Dear colleague,

The usual squeezing spectrum for your bow-tie PPKTP oscillator at 860 nm rests on the assumption that the light changes little in one round trip. When that assumption is dropped, the first correction changes the escape efficiency and leaves the line shape alone. Its sign depends on whether the cavity loss lies before or after the crystal.

The formula in question is

$$S_\pm(\Omega)=1\pm\frac{4\eta x}{(1\mp x)^2+w^2},\qquad x=\sqrt{\frac{P}{P_{\rm th}}},\qquad w=\frac{\Omega}{\gamma}. \tag{1}$$

Here $S_+$ and $S_-$ are the symmetrised noise spectra of the antisqueezed and squeezed output quadratures, with vacuum level 1. $P$ is the pump power, $P_{\rm th}$ its threshold value, $\Omega$ the angular sideband frequency, $\gamma$ the amplitude decay rate of the unpumped cavity, and $\eta$ the product of escape and detection efficiencies.

### One round trip

I keep the following premises. The pump is classical, undepleted and below threshold. The signal circulates in one direction and one transverse mode, with round-trip time $\tau$, and is resonant at half the pump frequency. The lossless crystal multiplies the two quadratures by $G=e^{\pm g}$, with $g\propto\sqrt P$, independently of sideband frequency. Vacuum enters every port. The detector is aligned with the quadrature it measures, and its efficiency $\eta_d$ multiplies $S_\pm-1$.

The light meets, in order, the coupler of power transmission $T$, a lumped power loss $L_1$, the crystal, and a second lumped loss $L_2$. Define

$$e^{-2\kappa}=1-T,\qquad e^{-2\lambda_j}=1-L_j,\qquad \lambda=\lambda_1+\lambda_2,\qquad \delta=\kappa+\lambda .$$

The unpumped amplitude falls by $e^{-\delta}$ per round trip, so $\gamma=\delta/\tau$. Threshold is $g=\delta$, so $g=x\delta$.

Let $Y$ be a quadrature of the travelling field just after the crystal. Let $U_0,U_1,U_2$ be the independent vacuum quadratures entering at the coupler and the two losses, each white with unit spectrum. The field reaching the coupler is $C=e^{-\lambda_2}Y+\sqrt{L_2}\,U_2$. The coupler sends $\sqrt T\,C-e^{-\kappa}U_0$ out and $e^{-\kappa}C+\sqrt T\,U_0$ onward. Collecting the whole delay in front of the crystal, which shifts time origins without changing spectra, gives

$$Y(t+\tau)=G\left[e^{-\delta}Y(t)+N(t)\right],\qquad X_{\rm out}=\sqrt T\,e^{-\lambda_2}Y+M, \tag{2}$$

with

$$N=e^{-\lambda_1}\left(\sqrt T\,U_0+e^{-\kappa}\sqrt{L_2}\,U_2\right)+\sqrt{L_1}\,U_1,\qquad M=\sqrt{TL_2}\,U_2-e^{-\kappa}U_0 .$$

The spectra and cross spectrum of these noises are

$$S_{NN}=1-e^{-2\delta},\qquad S_{MM}=1-Te^{-2\lambda_2},\qquad S_{NM}=-\sqrt T\,e^{-\lambda_2-\delta}.$$

### Where the assumption enters

The single-mode theory takes $\delta\to0$ at fixed $x$, $w$ and ratios $\kappa:\lambda_1:\lambda_2$. It replaces $Y(t+\tau)-Y(t)$ by $\tau\dot Y$ and keeps the leading order of each coefficient. For the mode quadrature $X=\sqrt\tau\,Y$, equation (2) becomes

$$\dot X=-\gamma(1\mp x)X+\sum_{j=0}^{2}\sqrt{2\gamma_j}\,U_j,\qquad X_{\rm out}=\sqrt{2\gamma_0}\,X-U_0,$$

where $\gamma_0=\kappa/\tau$ and $\gamma_{1,2}=\lambda_{1,2}/\tau$. Fourier transformation gives (1) with $\eta=\eta_d\kappa/\delta$. The squeezed intracavity variance is $1/(1+x)$, which stays above $1/2$, whereas the output $S_-(0)$ tends to $1-\eta$ at threshold. The two losses enter these results through their sum: the limit has erased the order of the elements.

### Keeping the finite round trip

For time dependence $e^{-i\Omega t}$, equation (2) gives $Y=GN/(e^{-i\Omega\tau}-Ge^{-\delta})$. Write $D=|e^{-i\Omega\tau}-Ge^{-\delta}|^2$. The spectrum before detection is then

$$S=S_{MM}+Te^{-2\lambda_2}\,\frac{G^2(1-e^{-2\delta})-2Ge^{-\delta}(\cos\Omega\tau-Ge^{-\delta})}{D}=1+Te^{-2\lambda_2}\,\frac{G^2-1}{D}.$$

Now use $G^2-1=\pm2G\sinh x\delta$ and $D=4Ge^{-\delta}\left\{\sinh^2[(1\mp x)\delta/2]+\sin^2(w\delta/2)\right\}$, and include the detector:

$$S_\pm=1\pm\eta_d\,p\,\frac{\sinh\delta\,\sinh x\delta}{\sinh^2[(1\mp x)\delta/2]+\sin^2(w\delta/2)}, \tag{3}$$

$$p=\frac{Te^{-2\lambda_2}}{1-e^{-2\delta}}=e^{\lambda_1-\lambda_2}\,\frac{\sinh\kappa}{\sinh\delta}. \tag{4}$$

Under the premises above, these hold for any $\delta$. The factor $p$ is the probability that a photon starting just after the crystal leaves the unpumped cavity through the coupler. It does so after $n$ complete round trips with probability $Te^{-2\lambda_2}e^{-2n\delta}$, and the sum over $n\ge0$ is (4). On its way out it crosses $L_2$ once more than $L_1$, which is why their order matters.

### The first correction

Expanding (3) and (4) at fixed $x$, $w$ and loss ratios gives

$$S_\pm-1=\pm\frac{4\eta_d\,p\,x}{(1\mp x)^2+w^2}\left\{1+\frac{\delta^2}{12}\left[(1\pm x)^2+w^2\right]+O(\delta^4)\right\}, \tag{5}$$

$$p=\frac{\kappa}{\delta}\left[1+\lambda_1-\lambda_2+O(\delta^2)\right].$$

The line shape has no first-order term. The whole first correction to (1) is therefore

$$\Delta S_\pm=(\lambda_1-\lambda_2)(S_\pm-1). \tag{6}$$

Since $S_-<1$, moving a given loss from after the crystal to before it improves the squeezing. For equal losses on the two sides, (6) vanishes.

Strong squeezing magnifies the correction, because its relative size is $|\lambda_1-\lambda_2|(1-S_-)/S_-$. With perfect detection and $\lambda>0$, the floor reached at $\Omega=0$ and $x\to1$ is

$$1-p=\frac{\lambda}{\delta}\left[1-\kappa\,\frac{\lambda_1-\lambda_2}{\lambda}+O(\delta^2)\right].$$

If all the loss lies on one side, the floor thus moves by a fraction $\kappa$ of itself to first order. That fraction is set by the coupler, however small the loss is.

The intracavity bound also changes at first order. Let $V$ be the variance of $\tau^{-1/2}\int_0^\tau Y\,dt$, the squeezed quadrature of one round-trip length of light. The noise $N$ in that interval is independent of $Y$ in the same interval, so (2) gives $V=G^2(e^{-2\delta}V+1-e^{-2\delta})$ in the steady state. With $G=e^{-x\delta}$,

$$V=e^{-x\delta}\,\frac{\sinh\delta}{\sinh[(1+x)\delta]}.$$

At threshold this tends to $1/(1+e^{2\delta})$. Just before the crystal the variance is $V/G^2$, which tends to $1/(1+e^{-2\delta})$. The value $1/2$ is the mean of these two limits.

### Size in a model of your cavity

All the following parameters are assumed, so the results belong to the model. I take $T=0.12$, a total loss $L=1-e^{-2\lambda}=0.005$, an optical round-trip length of 0.5 m and $\eta_d=0.98$. The operating point is $P/P_{\rm th}=0.64$ and $\Omega/2\pi=1$ MHz. Then $\kappa=0.0639$, $\lambda=0.00251$, $\delta=0.0664$, $\gamma/2\pi=6.34$ MHz, $x=0.80$ and $w=0.158$.

The table gives noise levels as $10\log_{10}S$. Its first row uses (1), and the others use (3) and (4). The last column is the floor with perfect detection.

| Case | Escape efficiency | $S_-$ (dB) | $S_+$ (dB) | Floor (dB) |
|---|---|---|---|---|
| Single mode | 0.9623 | -11.21 | 16.77 | -14.23 |
| Loss before the crystal | 0.9646 | -11.34 | 16.78 | -14.51 |
| Loss split equally | 0.9622 | -11.21 | 16.77 | -14.23 |
| Loss after the crystal | 0.9598 | -11.08 | 16.76 | -13.96 |

With all the loss on one side, (6) shifts $S_-$ by 0.133 dB in either direction. The full expression (3) gives a drop of 0.133 dB for loss before the crystal and a rise of 0.132 dB for loss after it. The threshold limits of the intracavity variance are 0.467 just after the crystal and 0.533 just before it.

The shift of $S_-$ from its single-mode value grows with pump power as the squeezing deepens, upward for loss after the crystal and downward for loss before it, and reaches about 0.16 dB in either direction near threshold. The first correction (6) follows the full expression (3) closely over the whole range. The curves hold $T=0.12$, $L=0.005$, $\eta_d=0.98$ and $\Omega/2\pi=1$ MHz fixed.

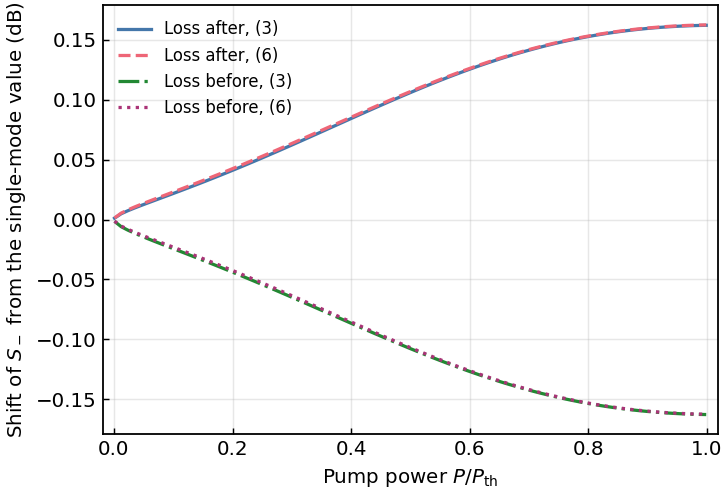

The second-order term in the braces of (5) is 2.4 × 10⁻⁵ for the squeezed quadrature and 0.0012 for the antisqueezed one. The latter is about half the first-order term $\lambda$, because the loss is a small part of $\delta$ here.

The size of the correction refers to my convention $\kappa/\delta$ for the leading escape efficiency. The alternative $T/(T+L)=0.9600$ has the same limit as $\delta\to0$, but here it differs from $\kappa/\delta$ by about as much as the correction itself.

If you fit (1) with $\eta$ free, the fit absorbs the whole first correction. It reappears when you convert the fitted efficiency into a loss: solving $p=\kappa/(\kappa+\lambda_{\rm fit})$ gives $\lambda_{\rm fit}=\lambda-\delta(\lambda_1-\lambda_2)+O(\delta^3)$. In the model, $\lambda_{\rm fit}$ comes out 6.5 % too low for loss before the crystal and 6.8 % too high for loss after it.

To predict the spectrum from a loss budget, keep (1) and put $\eta=\eta_d\,p$, with $p$ from (4). At this operating point, with the loss before the crystal, the remaining difference from (3) is 0.0013 dB in $S_-$ and 0.0051 dB in $S_+$.